\section*{How the direct ion flux at a via floor responds to a change}

\subsection*{The question}

Ar$^+$ ions fall through a collisionless sheath with a steady potential drop $V=$ 100 V and clear polymer from the floor of a circular via. The depth of the via is $A=$ 30 times its diameter. The ions have a transverse temperature $T$, with an assumed value of 600 K. What happens to the direct ion flux at the floor centre when one of the following changes is made and all else stays as it was?

\begin{enumerate}
\item The sheath drop rises from 100 V to 200 V.
\item The transverse ion temperature rises from 600 K to 1200 K.
\item The via is deepened at fixed diameter, from $A=$ 30 to $A=$ 45.
\item Kr$^+$ replaces Ar$^+$ at the same $V$ and $T$.
\item A long slot replaces the circular via. Its width equals the former diameter, and its depth is unchanged.
\end{enumerate}

For each change, the sign and a bracket for the size are found first by reasoning. The calculation then gives the value. All numerical results belong to the model with the assumed temperature.

\subsection*{The result to be used}

Let $z$ be the wafer normal, $L$ the via depth and $D$ its diameter, so that $A=L/D$. The premises are these:

\begin{itemize}
\item The ions are singly charged, and the sheath field points along $z$. The axial energy at the sheath entrance is set to zero, so every ion reaches the wafer with axial energy $eV$.
\item The plasma is uniform along the wafer. The two transverse velocity components of the arriving ions are independent Gaussian variables with temperature $T$.
\item The via has straight walls. Inside it there are no collisions and no electric field.
\item An ion counts as direct if it reaches the floor without touching a wall.
\end{itemize}

Let $F$ be the direct flux density at the floor centre divided by the ion flux density at the open wafer surface. Ions with one given transverse velocity form a uniform beam of parallel rays. Such a beam supplies its full flux density to the floor centre if the ray traced back from there leaves through the mouth, and supplies nothing otherwise. At the mouth, the ray lies a distance $Lv_\perp/v_z$ from the axis, where $v_\perp$ is the transverse speed and $v_z$ the axial speed. This distance must be less than $D/2$, which gives
\begin{equation}
v_\perp < v_c=\frac{1}{2}\,\frac{v_z}{A}.
\label{eq:cut}
\end{equation}
Hence $F$ is the probability that $v_\perp$ lies below $v_c$. For ion mass $M$, the two Gaussian components give
\begin{equation}
F=\int_0^{v_c}\frac{Mv_\perp}{kT}
\exp\!\left(-\frac{Mv_\perp^2/2}{kT}\right)dv_\perp
=1-\exp\!\left(-\frac{Mv_c^2/2}{kT}\right).
\end{equation}
Since $Mv_z^2/2=eV$, the cut-off satisfies $Mv_c^2/2=(eV/A^2)/4$. Therefore
\begin{equation}
F=1-e^{-x},\qquad x=\frac{1}{4}\,\frac{eV}{kTA^2}.
\label{eq:F}
\end{equation}

The exponent compares two slopes. The via accepts transverse-to-axial velocity ratios up to half of $1/A$. The thermal motion has the characteristic ratio $\sqrt2\,\sqrt{kT/M}/v_z=\sqrt{kT/(eV)}$. The square of the first divided by the square of the second is $x$.

In the starting case the accepted slope is 0.0167, and the thermal slope is 0.0227. Equation (\ref{eq:F}) then gives $x=$ 0.537 and $F=$ 0.416.

\subsection*{A rule for changes}

Let primes mark values after a change. If $V$, $T$ or $A$ changes, the exponent is multiplied by
\begin{equation}
r=\frac{x'}{x}=\frac{V'}{V}\,\frac{T}{T'}\left(\frac{A}{A'}\right)^2 .
\label{eq:r}
\end{equation}
Because $1-F=e^{-x}$, the new fraction follows from the old one:
\begin{equation}
F'=1-(1-F)^r .
\label{eq:response}
\end{equation}

The sign of the effect is the sign of $r-1$, since $F$ rises with $x$. The size can be bracketed as well. The function $1-e^{-x}$ starts at zero, and its second derivative, $-e^{-x}$, is negative. Its curve therefore bends below any straight line drawn from the origin through an earlier point. This gives
\begin{equation}
F<F'<rF\quad(r>1),\qquad rF<F'<F\quad(0<r<1).
\label{eq:bracket}
\end{equation}
The flux fraction thus changes by a smaller factor than the exponent does.

A clearing time follows from a further set of premises. Let the polymer thickness and the incident flux density stay fixed, and let removal at the floor centre be due to direct ions alone. For a given ion species and sheath drop, let each direct ion remove a fixed volume. The clearing time $t$ is then inversely proportional to the direct flux density, so that
\begin{equation}
\frac{t'}{t}=\frac{F}{F'} .
\label{eq:time}
\end{equation}
This relation is applied below to changes 2, 3 and 5, which keep both the species and the sheath drop.

\subsection*{Change 1: a higher sheath drop}

\textbf{Reasoning.} The field acts along $z$, so it leaves the transverse velocities alone. Doubling $V$ multiplies $v_z$ by $\sqrt2$ and divides the slope of every ion path by $\sqrt2$. The accepted slope is set by the via and stays fixed. More ions pass, and $F$ rises. With $r=2$, the bracket (\ref{eq:bracket}) places the new value between $F$ and twice $F$.

\textbf{Calculation.} For $r=2$, equation (\ref{eq:response}) becomes
\begin{equation}
F'=1-(1-F)^2=F(2-F).
\end{equation}
The fraction rises from 0.416 to 0.659, a factor of 1.58. The factor is $2-F$.

\subsection*{Change 2: a higher transverse temperature}

\textbf{Reasoning.} Doubling $T$ multiplies the characteristic transverse speed by $\sqrt2$, while $v_z$ stays the same. The paths spread out, the accepted slope does not change, and $F$ falls. With $r=1/2$, the new value lies between $F/2$ and $F$.

\textbf{Calculation.} Equation (\ref{eq:response}) gives
\begin{equation}
F'=1-\sqrt{1-F}.
\end{equation}
The fraction falls from 0.416 to 0.236, a factor of 0.567. By equation (\ref{eq:time}), the clearing time grows by a factor of 1.76.

If $V$ were doubled together with $T$, then $r$ would be 1 and $F$ would keep its starting value. The doubled voltage would restore the original distribution of path slopes.

\subsection*{Change 3: a deeper via}

\textbf{Reasoning.} The ions arrive at the mouth as before, but the mouth looks smaller from the floor. The accepted slope falls in proportion to $1/A$. Since $x$ contains the square of this slope,
\begin{equation}
r=\left(\frac{A}{A'}\right)^2=\left(\frac23\right)^2=\frac49 .
\end{equation}
The fraction falls to a value between $rF$ and $F$. The factor $r$ is smaller than the $1/2$ of change 2, so the loss is larger than in change 2.

\textbf{Calculation.} Equation (\ref{eq:response}) gives $F'=1-(1-F)^{4/9}=$ 0.212, which is 0.511 times the starting value. The clearing time grows by a factor of 1.96.

The starting fraction can be recovered by raising the sheath drop. At fixed $T$, the exponent is restored when $V/A^2$ is restored:
\begin{equation}
V'=V\left(\frac{A'}{A}\right)^2 .
\end{equation}
The required drop is 225 V. This restores the direct flux fraction. It does not by itself fix the clearing time, because equation (\ref{eq:time}) was set up for a constant sheath drop.

\subsection*{Change 4: a heavier ion}

\textbf{Reasoning.} A heavier ion gains the same axial energy $eV$ and therefore arrives more slowly. This alone would give it more time to drift into a wall. At the same temperature, however, its transverse speed is lower by the same factor, because both speeds scale as $M^{-1/2}$. The path slopes are unchanged, and so is $F$.

\textbf{Calculation.} The masses are 39.95 amu for Ar$^+$ and 83.80 amu for Kr$^+$. The axial speed $v_z=\sqrt2\,\sqrt{eV/M}$ falls from 22.0 km/s to 15.2 km/s. The cut-off $v_c$ falls from 366 m/s to 253 m/s, and the thermal speed $\sqrt2\,\sqrt{kT/M}$ falls from 500 m/s to 345 m/s. The ratio of cut-off to thermal speed is 0.733 in both cases, and $F$ remains 0.416.

\subsection*{Change 5: a slot in place of a circular via}

\textbf{Reasoning.} Let $x_s$ be the direction across the slot, and let the slot be infinitely long in the other direction. Motion along the slot no longer leads to a wall. The condition $v_\perp<v_c$ is replaced by $|v_{x_s}|<v_c$. In the plane of transverse velocities, a disc has been replaced by a strip that contains it, so the fraction rises.

Its size can be bracketed with a square. Let $F_s$ be the slot fraction at the centre line of the floor. Since the two velocity components are independent, the probability that both have magnitudes below $v_c$ is $F_s^2$. This square region contains the disc of radius $v_c$, whose probability is $F$. It lies inside the disc of radius $\sqrt2\,v_c$, whose exponent is $2x$ and whose probability is $F(2-F)$. Thus
\begin{equation}
\sqrt F<F_s<\sqrt{F(2-F)} .
\end{equation}
The bounds are 0.645 and 0.811.

\textbf{Calculation.} Integrating one Gaussian component over the strip gives
\begin{equation}
F_s=\int_{-v_c}^{v_c}\sqrt{\frac{M}{2\pi kT}}
\exp\!\left(-\frac{Mv^2/2}{kT}\right)dv
=\operatorname{erf}\!\left(\sqrt{x}\right).
\end{equation}
With the starting value of $x$, the slot fraction is 0.700, which is 1.68 times the fraction for the circular via. The clearing time at the centre line is 0.594 times that of the circular via.

The plot below shows the direct flux fraction against $A$, which for the slot is depth divided by width, with $V=$ 100 V and the assumed $T=$ 600 K except where one of them is doubled. At the starting depth, marked at $A=$ 30, the curves for the doubled sheath drop and the slot lie above the starting curve, and the curve for the doubled temperature lies below it. Following the starting curve to the second mark, at $A=$ 45, gives the loss from deepening the via.

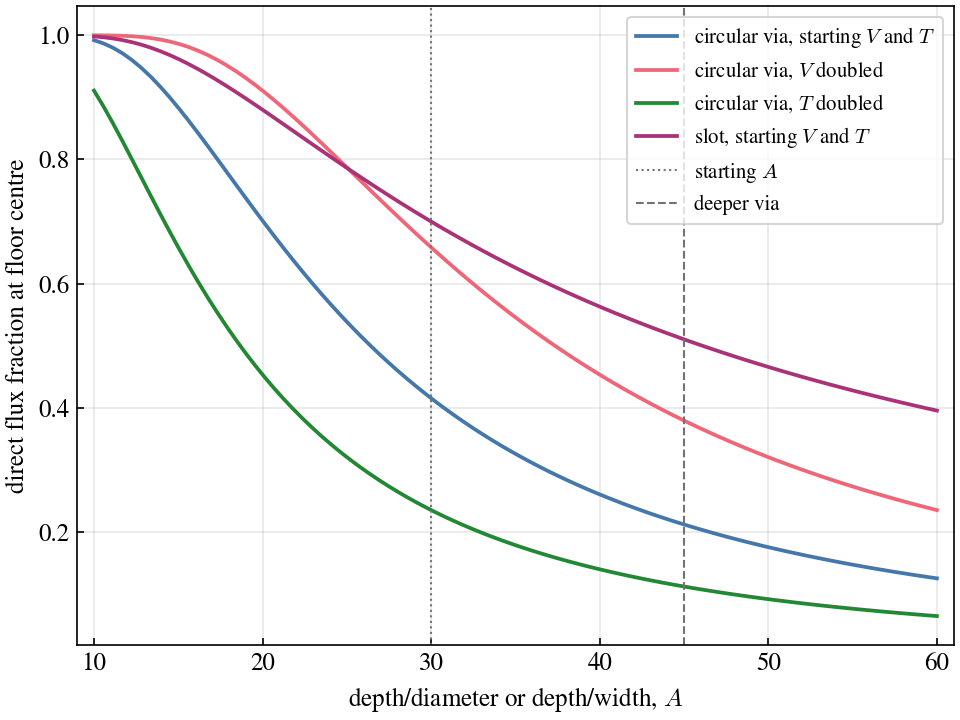

\subsection*{The answers together}

\begin{center}
\begin{tabular}{llll}
\hline
Change & Sign & New fraction & New/old \\
\hline
$V$: 100 V to 200 V & rise & 0.659 & 1.58 \\
$T$: 600 K to 1200 K & fall & 0.236 & 0.567 \\
$A$: 30 to 45 & fall & 0.212 & 0.511 \\
Ar$^+$ to Kr$^+$ & none & 0.416 & 1 \\
Circular via to slot & rise & 0.700 & 1.68 \\
\hline
\end{tabular}
\end{center}

For small changes, differentiating equation (\ref{eq:F}) gives the relative response
\begin{equation}
\frac{d\ln F}{d\ln x}=S=\frac{x}{e^x-1}.
\end{equation}
The response to a small relative change is $S$ times that change for $V$, and $-S$ times for $T$. For $A$ it is twice the response to $T$. In the starting case $S=$ 0.755. To first order, a 1\% rise in $V$ therefore raises $F$ by 0.755\%, a 1\% rise in $T$ lowers it by the same percentage, and a 1\% rise in $A$ lowers it by 1.51\%.